# Dose and end coverage in a blind pore: ZnO in alumina at $h$ = 30

Dear colleague,

The dose that brings the bottom of your pore to a chosen coverage follows from one integral. Let $\theta_{\rm end}$ be the coverage at the bottom of the side wall, $s$ the scaled dose at the mouth and $h$ the Thiele modulus, all defined below. With $y=-\ln(1-\theta_{\rm end})$,

$$
h=\int_y^s\frac{du}{\sqrt{2\left[u-y+e^{-u}-e^{-y}\right]}} .
$$

Here is the full derivation, then a way to evaluate the integral, two bounds on the dose, and the numbers for a diethylzinc pulse.

## 1. Premises and conventions

1. **Geometry.** The pore is a straight cylinder of diameter $d$ and length $L\gg d$. The coordinate $x$ runs from the mouth, $x=0$, to the floor, $x=L$. The diameter stays constant during the pulse.
2. **Transport.** Reactant molecules collide with the wall and not with each other. The wall re-emits them diffusely, and the temperature is uniform. Their density $n(x,t)$ then obeys Fick's law with the Knudsen coefficient of a long cylinder, $D=d\bar v/3$, where $\bar v$ is the mean thermal speed.
3. **Impingement.** The velocity distribution near the wall is taken as isotropic, so the number of molecules that strike unit wall area in unit time is $n\bar v/4$.
4. **Irreversible Langmuir uptake.** A saturated wall holds $K$ reactant molecules per unit area. The local coverage $\theta(x,t)$ is the fraction of $K$ already taken up. A molecule that strikes the wall reacts with probability $b(1-\theta)$, where $b$ is the constant reaction probability on the bare wall. Nothing desorbs, and reaction products neither block sites nor impede transport.
5. **Start and mouth.** At $t=0$ the coverage is zero everywhere. The density at the mouth is a prescribed function $n_0(t)\ge 0$, and $F(t)=n_0(t)\bar v/4$ is the corresponding flux.
6. **Floor.** The floor consumes no reactant, so the diffusive flux vanishes there: $\partial n/\partial x=0$ at $x=L$.
7. **Quasi-steady gas.** The change of the amount of gas stored in the pore is dropped from the mass balance. Section 7 tests this premise for the numbers used there.

The scaled dose is

$$
s=\frac{b}{K}\int_0^t F(t')\,dt' ,
$$

which is $s=bFt/K$ for a constant flux.

## 2. From two rate equations to one profile equation

Consider the slice of pore between $x$ and $x+dx$. Its cross-section is $\pi d^2/4$, and its wall area is $\pi d\,dx$. Diffusion brings in a net $D\,(\partial^2 n/\partial x^2)(\pi d^2/4)\,dx$ molecules per unit time. By premise 7 the wall takes up all of them, at the rate $K\,(\partial\theta/\partial t)\,\pi d\,dx$. Division by the volume of the slice gives

$$
D\,\frac{\partial^2 n}{\partial x^2}=\frac{4}{d}\,K\,\frac{\partial\theta}{\partial t}. \tag{1}
$$

Premises 3 and 4 give the uptake rate:

$$
K\,\frac{\partial\theta}{\partial t}=\frac{b\bar v}{4}\,n\,(1-\theta). \tag{2}
$$

Now define the scaled exposure that a point of the wall has received,

$$
u(x,t)=\frac{b}{K}\int_0^t\frac{\bar v}{4}\,n(x,t')\,dt' .
$$

Dividing (2) by $K(1-\theta)$ and integrating from the bare wall gives $-\ln(1-\theta)=u$, or

$$
\theta=1-e^{-u}. \tag{3}
$$

Coverage at a point therefore depends on the accumulated exposure there, and not on how that exposure was distributed in time.

Next, integrate (1) over time. The right side becomes $\frac{4}{d}\,K\theta$, because $\theta$ starts at zero. On the left, the two derivatives in $x$ can be taken outside the time integral. Multiplying both sides by $\frac{b}{K}\,\frac{\bar v}{4}$ yields

$$
D\,\frac{\partial^2u}{\partial x^2}=\frac{b\bar v}{d}\,\theta .
$$

With $\xi=x/L$ and equation (3) this becomes

$$
\frac{d^2u}{d\xi^2}=h^2\left(1-e^{-u}\right),\qquad
h^2=\frac{b\bar vL^2}{dD}=\frac{3bL^2}{d^2}. \tag{4}
$$

This fixes the convention for the Thiele modulus: it uses the bare-wall probability $b$, the full pore length $L$ and the diameter $d$, so that $h=(L/d)\sqrt{3b}$.

Time now enters (4) through the boundary values alone. At the mouth, the definition of $u$ with $n=n_0$ gives $u(0)=s$. At the floor, the time integral of the zero-flux condition gives $u'(1)=0$, where a prime means $d/d\xi$. The value $u(1)$ is $-\ln(1-\theta_{\rm end})=y$.

A pulse with a varying pressure thus leaves the same final coverage profile as a constant one with the same $\int F\,dt$.

## 3. The first integral and the quadrature

Take $s>0$. Before taking a square root we need the sign of $u'$.

Since $n\ge0$, we have $u\ge0$, and (4) gives $u''\ge0$. With $u'(1)=0$ this means $u'\le0$ throughout the pore, so $u\ge y$. The value $y$ cannot be zero: the conditions $u(1)=0$ and $u'(1)=0$ would select the solution $u=0$ everywhere, which contradicts $u(0)=s>0$. Hence $y>0$, the right side of (4) is positive, and $u'<0$ for every $\xi<1$.

Multiply (4) by $u'$. Both sides are then derivatives with respect to $\xi$:

$$
\frac{d}{d\xi}\left[\frac{(u')^2}{2}\right]
=h^2\,\frac{d}{d\xi}\left[u+e^{-u}\right].
$$

Integrate from the floor, where $u'=0$ and $u=y$, to a general depth:

$$
(u')^2=2h^2\left[u-y+e^{-u}-e^{-y}\right]. \tag{5}
$$

The bracket equals $\int_y^u(1-e^{-v})\,dv$, which is positive for $u>y$. Because $u'$ is negative, the root to take is

$$
\frac{du}{d\xi}=-h\sqrt{2\left[u-y+e^{-u}-e^{-y}\right]} .
$$

Separate the variables and integrate from depth $\xi$ to the floor:

$$
h(1-\xi)=\int_y^{u(\xi)}\frac{dv}{\sqrt{2\left[v-y+e^{-v}-e^{-y}\right]}}. \tag{6}
$$

At the mouth, $\xi=0$ and $u=s$, which gives the stated result:

$$
\boxed{\;h=\int_y^s\frac{du}{\sqrt{2\left[u-y+e^{-u}-e^{-y}\right]}}\;},\qquad
\theta_{\rm end}=1-e^{-y}. \tag{7}
$$

Equation (6) supplies the rest of the coverage profile once $y$ is known.

## 4. Removing the endpoint singularity

The integrand in (7) diverges at $u=y$, where the bracket behaves as $(1-e^{-y})(u-y)$. This is an inverse square root, so the integral converges. The substitution $u=y+z^2$, $du=2z\,dz$, removes the divergence:

$$
h=\sqrt2\int_0^{\sqrt{s-y}}\frac{dz}{\sqrt{1-e^{-y}q(z)}},\qquad
q(z)=\frac{1-e^{-z^2}}{z^2}=\int_0^1e^{-z^2v}\,dv . \tag{8}
$$

The last form of $q$ shows that $0<q<1$ for $z>0$, with $q\to1$ as $z\to0$. The integrand therefore stays finite for every $y>0$.

Equation (8) also shows that the problem has one answer in either direction.

**From coverage to dose.** Fix $h>0$ and $y>0$. The integrand exceeds 1, so the right side grows continuously and without bound from zero as $s$ rises from $y$. It equals $h$ at one value of $s$.

**From dose to coverage.** Fix $h>0$ and $s>0$. Raising $y$ lowers both the upper limit and the integrand, so the right side decreases. It tends to zero as $y\to s$. As $y\to0$ it grows without bound: the inequality $1-e^{-z^2v}\le z^2v$ gives $1-q\le z^2/2$, so the limiting integrand is at least $\sqrt2/z$, whose integral diverges at $z=0$. One value of $y$ between 0 and $s$ therefore satisfies (8).

## 5. What the dose is spent on

Two bounds follow directly from (4). Integration by parts, with $u'(1)=0$, gives

$$
\int_0^1\xi\,u''\,d\xi=u'(1)-u(1)+u(0)=s-y .
$$

Insert $u''=h^2\theta$:

$$
s-y=h^2\int_0^1\xi\,\theta(\xi)\,d\xi .
$$

Coverage falls toward the floor, so $\theta_{\rm end}\le\theta<1$. Since $\int_0^1\xi\,d\xi=1/2$,

$$
y+\frac{\theta_{\rm end}h^2}{2}<s<y+\frac{h^2}{2}. \tag{9}
$$

The lower inequality is strict because $\theta>\theta_{\rm end}$ above the floor.

In terms of the physical dose $\Phi=\int F\,dt=Ks/b$, and with $h^2=3bL^2/d^2$, this reads

$$
\frac{Ky}{b}+\theta_{\rm end}\,\frac{3KL^2}{2d^2}
<\Phi<
\frac{Ky}{b}+\frac{3KL^2}{2d^2}.
$$

The term $Ky/b$ is the dose that an exposed flat surface needs for the same coverage, since (3) gives $y=b\Phi/K$ there. The other term is the cost of transport. It grows as the square of the aspect ratio $L/d$, and $b$ has cancelled from it. As $\theta_{\rm end}\to1$ at fixed $h$, the two bounds on the transport part meet.

The opposite limit checks the quadrature. When $s\to0$ at fixed $h$, every $u$ in the pore is small because $u\le s$, and $1-e^{-u}$ reduces to $u$. Equation (4) becomes $u''=h^2u$, with the solution

$$
u(\xi)=s\,\frac{\cosh[h(1-\xi)]}{\cosh h},\qquad
\theta_{\rm end}\to\frac{s}{\cosh h}.
$$

In (7) the factor $2[u-y+e^{-u}-e^{-y}]$ reduces to $u^2-y^2$ in the same limit. The integral is then $\operatorname{arcosh}(s/y)$, so $y=s/\cosh h$ again.

## 6. The average coverage

The mean coverage $\bar\theta=\int_0^1\theta\,d\xi$ measures the total amount deposited on the side wall. Integrating (4) over the pore gives $-u'(0)=h^2\bar\theta$. With (5) at the mouth,

$$
\bar\theta=\frac1h\sqrt{2\left[s-y+e^{-s}-e^{-y}\right]} .
$$

Thus the pair $(s,y)$ fixes both the coverage at the bottom and the total uptake.

## 7. Illustration: diethylzinc in an alumina pore

Consider the diethylzinc pulse of one ZnO cycle in an alumina pore with $h$ = 30. The target is $\theta_{\rm end}$ = 0.95. Here coverage means the fraction of the saturated zinc uptake of that pulse.

**Scaled dose.** The target gives $y$ = 3.00. Solving (8) for its upper limit gives $\sqrt{s-y}$ = 21.17, hence

$$
s=y+\left(\sqrt{s-y}\right)^2 ,
$$

with the value $s$ = 451.1. The bounds (9) are 430.5 and 453.0, and the solution lies between them. These numbers depend on $h$ and $\theta_{\rm end}$ alone.

Solving (8) for its upper limit at other end coverages, with $h$ = 30 held fixed, gives the required scaled dose, plotted here with the two bounds (9). The lower bound lies far below the required dose at small end coverage, and the two bounds close in on it as $\theta_{\rm end}$ approaches 1.

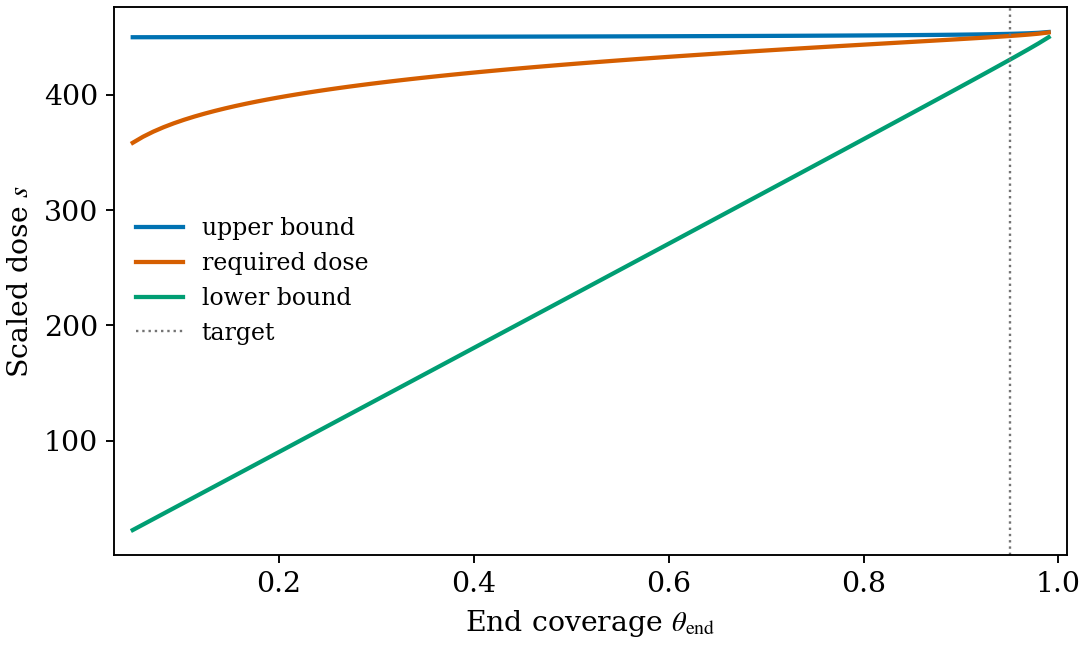

**Pore.** Let the open diameter be 200 nm, and let the bare-wall reaction probability have the assumed value $b$ = 0.01. The chosen $h$ then corresponds to a length

$$
L=\frac{hd}{\sqrt{3b}} ,
$$

which is 34.6 µm.

**Saturated uptake.** Assume a growth per cycle $g$ = 0.2 nm on a saturated wall, a film with the density of the wurtzite crystal, and one zinc atom left in the film per molecule taken up. The hexagonal cell holds two ZnO units in the volume $\sqrt3\,a^2c/2$, so

$$
K=\frac{4}{\sqrt3}\,\frac{g}{a^2c}.
$$

The compiled room-temperature lattice constants are $a$ = 3.25 Å and $c$ = 5.207 Å (arXiv). They give $K$ = 8.40 nm⁻².

**Flux.** Let the diethylzinc partial pressure at the mouth be $p$ = 10 Pa, the temperature $T$ = 450 K and the molecular mass $m$ = 123.5 amu. The ideal-gas law $n_0=p/(k_BT)$ and $\bar v=\sqrt{8k_BT/(\pi m)}$ give

$$
F=\frac{n_0\bar v}{4}=\frac{p}{\sqrt{2\pi mk_BT}} ,
$$

or 1.12 × 10⁵ nm⁻² s⁻¹.

**Pulse.** The required time is

$$
t=\frac{sK}{bF},
$$

which is 3.39 s. The exposure $pt$ is 33.9 Pa s. A flat surface with the same $b$, $K$ and $F$ would reach the target coverage in 0.023 s.

**Test of the quasi-steady premise.** Had the stored gas been kept, equation (1) would contain $\partial n/\partial t$ on its right side. After integration over time from an empty pore, $\theta$ would be replaced by $\theta+\frac{d}{4}\,\frac{n}{K}$. In the quasi-steady solution $n\le n_0$ and $\theta\ge\theta_{\rm end}$, so at the end of the pulse the dropped part is at most $\frac{d}{4}\,\frac{n_0}{K\theta_{\rm end}}$ of the part retained. Here that ratio is 1.0 × 10⁻⁵.

**A shorter pulse.** Now multiply the dose by 0.9, with everything else unchanged. Solving (8) for $y$ at this smaller $s$, and using the formula of Section 6 for the mean, gives the second row:

| Scaled dose $s$ | Pulse time (s) | End coverage $\theta_{\rm end}$ | Mean coverage $\bar\theta$ |
|---:|---:|---:|---:|
| 451.1 | 3.39 | 0.95 | 0.998 |
| 406.0 | 3.05 | 0.262 | 0.949 |

The end coverage falls by more than half, while the mean coverage keeps more than nine tenths of its value. In this model pore, a measurement of total uptake would therefore register the shortened pulse far less strongly than a measurement at the bottom. The pulse time that meets your target at the bottom is 3.39 s.